Fin pitch and height law for the gate-to-source-wall capacitance

A gate that wraps a row of fins faces the source wall with the part of its end face that the fins leave free. Let the fins have height H, width W and pitch P > W, let the gate rise a height h above the fin tops, and let the spacer have thickness s and permittivity ε. The plate capacitance per unit effective width is

c = ε[P(H + h) − HW] / [s(2H + W)].   (1)

For tall fins c tends to c∞ = ε(P − W)/(2s). This limit is a floor when h > W(P − W)/(2P) and a ceiling when the inequality is reversed. Under the premises below, a network of two sites and the continuum field equation both give (1) exactly.

1. Geometry and premises

The coordinate x runs along the fin, y across the fins, and z upward from the fin base. One cell of the row has width P and height H + h and contains one fin. The spacer layer fills 0 < x < s. Capacitances refer to one fin and to the source side of the gate. Units are SI, and permittivities are absolute.

(a) The plane x = 0 is a conductor, the source wall, at potential V_S. It covers the whole cross-section of the cell.

(b) The plane x = s is covered by two conductors. The cross-section of the fin is the channel face, at potential V_K. The rest is the gate face, at potential V_G. The gate dielectric insulates them from each other and is given zero thickness.

(c) Between the planes the fin is a linear dielectric of permittivity ε_f, and the spacer around it is a linear dielectric of permittivity ε. Neither holds free or fixed charge.

(d) The field is periodic in y with period P, and no flux crosses the bottom z = 0 or the top z = H + h of the layer.

The areas of the channel face and the gate face are

A_f = HW,
A = P(H + h) − HW = (P − W)H + Ph.   (2)

The second form of A splits the gate face into the gap between neighbouring fins and a cap strip above them. The gate covers two sidewalls and the top of each fin, so the effective width is defined as W_eff = 2H + W.

With Q_G the charge on the gate face, the gate-to-source-wall capacitance and its value per effective width are defined by

C = −∂Q_G/∂V_S at fixed V_G and V_K,   c = C/W_eff.   (3)

2. The two-site network

We give each material one site in the middle plane x = s/2, which is the smallest choice that lets flux pass between spacer and fin. Site 1 stands for the spacer and has potential φ₁. Site 2 stands for the fin and has potential φ₂.

Each site is joined to the two bounding planes by plate capacitors of thickness s/2. Site 1 is joined to the wall and to the gate face by a capacitance a each. Site 2 is joined to the wall and to the channel face by a capacitance b each. Their values are

a = 2εA/s,   b = 2ε_f A_f/s.   (4)

A lateral capacitance k ≥ 0 joins the two sites and carries the flux through the fin surface. It is an assumed parameter of the model, and we keep it arbitrary.

By premise (c) each site is neutral, so the charges on its three capacitors add to zero:

a(φ₁ − V_S) + a(φ₁ − V_G) + k(φ₁ − φ₂) = 0,
b(φ₂ − V_S) + b(φ₂ − V_K) + k(φ₂ − φ₁) = 0.

Collecting terms gives

(2a + k)φ₁ − kφ₂ = a(V_S + V_G),
−kφ₁ + (2b + k)φ₂ = b(V_S + V_K).   (5)

3. Solution in closed form

The determinant of (5) is

D = (2a + k)(2b + k) − k² = 4ab + 2k(a + b).

It is positive, so the solution is unique. Cramer's rule gives

φ₁ = (V_S + V_G)/2 − (kb/D)(V_G − V_K),
φ₂ = (V_S + V_K)/2 + (ka/D)(V_G − V_K).   (6)

The gate face is one plate of the capacitor that joins it to site 1, so Q_G = a(V_G − φ₁). Inserting (6),

Q_G = (a/2)(V_G − V_S) + C_GK(V_G − V_K),   C_GK = abk/D.   (7)

The first term couples the gate to the wall, and the second couples it to the channel face. Definition (3) picks out the first:

C = a/2 = εA/s.   (8)

Dividing by 2H + W and using (2) gives the law (1).

Neither k nor the fin permittivity appears in (8), and (6) shows why. A change of V_S moves both sites by half of that change. The difference φ₁ − φ₂ stays the same, so no additional flux passes through the lateral link, whatever its strength.

The same steps applied to the charge Q_K = b(V_K − φ₂) on the channel face give

Q_K = (b/2)(V_K − V_S) + C_GK(V_K − V_G).

The flux that the wall sends through the fin therefore belongs to a separate wall-to-channel capacitance C_KS = b/2 = ε_f HW/s. This is the area HW that is subtracted in (1).

4. Dependence on height and pitch

With the second form of A in (2), the law (1) becomes a weighted mean:

c = (2H·c∞ + W·c₀)/(2H + W),
c∞ = ε(P − W)/(2s),   c₀ = εPh/(sW).   (9)

The value c∞ is the capacitance of the gap between fins per unit of sidewall width 2H. The value c₀ is the capacitance of the cap strip per unit of top width W. As H grows at fixed P, W, h and s, the weight of the sidewalls tends to one and c tends to c∞. The factor 1/2 in c∞ arises because each gap is shared by two sidewalls.

The two values in (9) are equal at the cap height

h* = W(P − W)/(2P).   (10)

Subtracting c∞ from (1), and differentiating the result, gives

c − c∞ = εP(h − h*) / [s(2H + W)],
∂c/∂H = −2εP(h − h*) / [s(2H + W)²].   (11)

There are three cases.

For h > h*, c falls as the fin grows, and c∞ is a floor.
For h = h*, c equals c∞ at every height.
For h < h*, c rises as the fin grows, and c∞ is a ceiling.

Since (P − W)/P < 1, we have h* < W/2. A cap at least half as high as the fin is wide therefore gives a floor at every pitch.

In the floor case, let δ = c/c∞ − 1 be the relative excess over the floor. Solving (11) for the height at which a chosen δ is reached gives

H_δ = P(h − h*)/[δ(P − W)] − W/2,   (12)

which is positive for 0 < δ < c₀/c∞ − 1. The capacitance of one fin rises with height in all three cases, since ∂C/∂H = ε(P − W)/s. A fall of c means that the effective width grows by a larger factor than C does.

At fixed height, (1) is linear in the pitch:

c = m(P − P₀),   m = ε(H + h)/[s(2H + W)],   P₀ = HW/(H + h).   (13)

The intercept obeys 0 < P₀ < W < P. The logarithmic slope ∂ln c/∂ln P = P/(P − P₀) thus exceeds one, and a given fractional cut in pitch lowers c by a larger fraction.

5. Numbers for germanium fins

Take germanium fins of height H = 30 nm with h = 10 nm of gate above the top. We give the fin the static dielectric constant of bulk germanium, ε_f/ε₀ = 16.2 (compiled value, Ioffe Institute), where ε₀ is the vacuum permittivity. The assumed parameters are a pitch P = 32 nm, a fin width W = 8 nm, a spacer thickness s = 6 nm, a spacer dielectric constant ε/ε₀ = 5 and a lateral link k = 10 aF. The results below are those of this model.

The gate face has area A = 1040 nm², the channel face has area A_f = 240 nm², and W_eff = 68 nm. The network elements (4) are a = 15.3 aF and b = 11.5 aF. They give

gate to wall: C = 7.67 aF,
channel face to wall: C_KS = 5.74 aF,
gate to channel face: C_GK = 1.42 aF.

The germanium permittivity enters the last two values and drops out of the first.

As a worked bias point, ground the wall and set V_G = 0.6 V and V_K = 0.2 V. Equations (6) and (7) give φ₁ = 0.263 V, φ₂ = 0.149 V and Q_G = 5.17 aC. Raising the wall by 0.1 V moves the sites to 0.313 V and 0.199 V and lowers the gate charge to 4.40 aC. The charge lost per volt is 7.67 aF, which is C.

Per effective width, c = 113 aF/µm. The threshold (10) is h* = 3 nm, below the given cap height, so c∞ = 88.5 aF/µm is a floor. The given fin lies 27.5 % above it. By (12), an excess of 10 % requires a height of 89.3 nm.

The following values of c, in aF/µm, show the three cases. The last column uses an assumed low cap of 1 nm.

H (nm)     h = 10 nm     h = h*     h = 1 nm
10         147.6         88.5       71.7
30         112.8         88.5       81.6
60         101.5         88.5       84.9
120        95.2          88.5       86.6
∞          88.5          88.5       88.5

For the given cap, doubling the fin height lowers c by 10.1 %, and no increase of height can lower it by more than 21.5 %.

The plot below shows the law (1) against fin height for the three caps of the table, at fixed P = 32 nm, W = 8 nm, s = 6 nm and ε/ε₀ = 5. At h = h* = 3 nm the curve is flat at c∞ = 88.5 aF/µm. As the fin grows, c falls toward this value from above for the given cap, h = 10 nm, and rises toward it from below for the low cap, h = 1 nm.

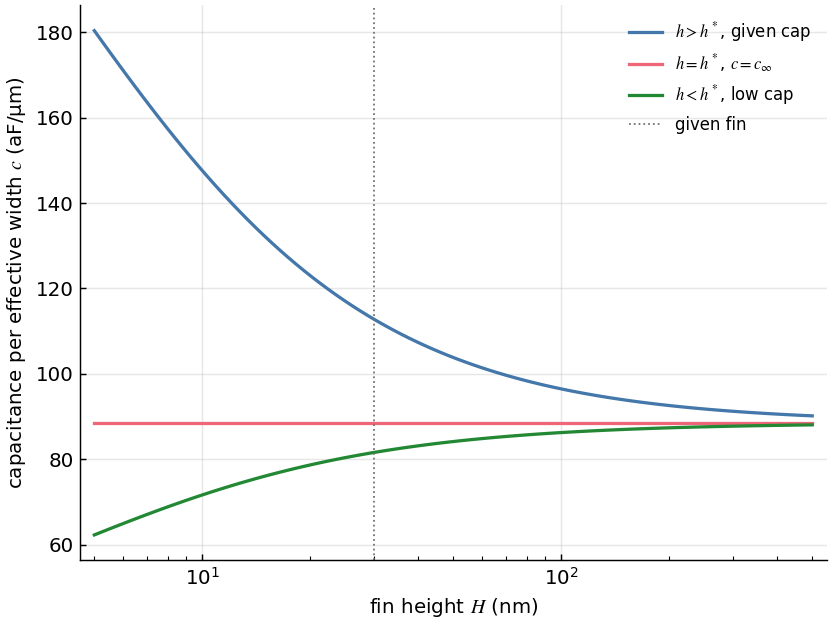

In the pitch law (13), P₀ = 6 nm, and c changes by 4.34 aF/µm for each nanometre of pitch. Cutting the pitch by 25 %, to an assumed 24 nm at the original height, gives c = 78.1 aF/µm, a fall of 30.8 %. This lies below the floor of the original pitch. The same holds for every pitch between W and P₀ + c∞/m = 26.4 nm.

6. Comparison with the general statement

Now replace the network by the continuum. Keep premises (a), (b) and (d), and let the charge-free layer have any positive permittivity ε(y, z) that does not depend on x. The potential obeys

∇·(ε∇φ) = 0.

The problem is linear, so the derivative in (3) can be found with V_G = V_K = 0 and the wall at V_S. Consider

φ = V_S(1 − x/s).   (14)

This function takes the required values on both planes. Its flux density εV_S/s points along x and does not vary with x, so its divergence vanishes. It sends no flux through the top, the bottom or any material interface, because all of these surfaces are parallel to x. It is also periodic in y.

The difference w of two solutions vanishes on both planes and obeys premise (d). Green's identity then gives ∫ε|∇w|² dV = 0, so w = 0 and (14) is the unique solution.

The normal from the gate face into the dielectric points along −x, so the surface charge density there is −εV_S/s. Integrating over the gate face and applying (3),

C = (1/s) ∫ ε(y, z) dy dz, taken over the gate face.   (15)

For a uniform spacer, (15) equals εA/s, which is the two-site result (8). The agreement is exact for two reasons. The potential (14) is linear in x, so a difference over a half thickness s/2 reproduces its gradient without error. It is also constant across each plane of fixed x, so lateral links carry no flux.

Both reasons hold for a finer network. Divide the cross-section into cap strip, gap and fin, and place sites on five planes a distance s/6 apart. In each plane assume lateral links k between cap and gap, 2k between cap and fin, and 3k between gap and fin. Solving the fifteen equations with the parameters of section 5 gives C = 7.67363 aF, against 7.67363 aF from two sites.

Equation (15) also covers a cap strip with its own permittivity ε_c. Then C = [ε(P − W)H + ε_c Ph]/s. The limit c∞ is unchanged, and the threshold cap height becomes (ε/ε_c)h*.

7. The role of the charge-free fin

The network shows what premise (c) contributes. Replace the dielectric fin by a conductor tied to the wall, so that φ₂ = V_S. The first equation of (5) then gives

φ₁ = [aV_G + (a + k)V_S]/(2a + k),

and definition (3) gives

C′ = a(a + k)/(2a + k) = C·[1 + k/(2a + k)].   (16)

The lateral link now carries flux when V_S changes, and it adds a gate-to-fin term to the plate term. With the parameters of section 5, C′ = 9.56 aF, which is 24.6 % above C. In this network the plate law (1) is therefore the whole capacitance (3) per effective width under premises (a) to (d), and a lower bound on it when the fin in the spacer is held at the source potential.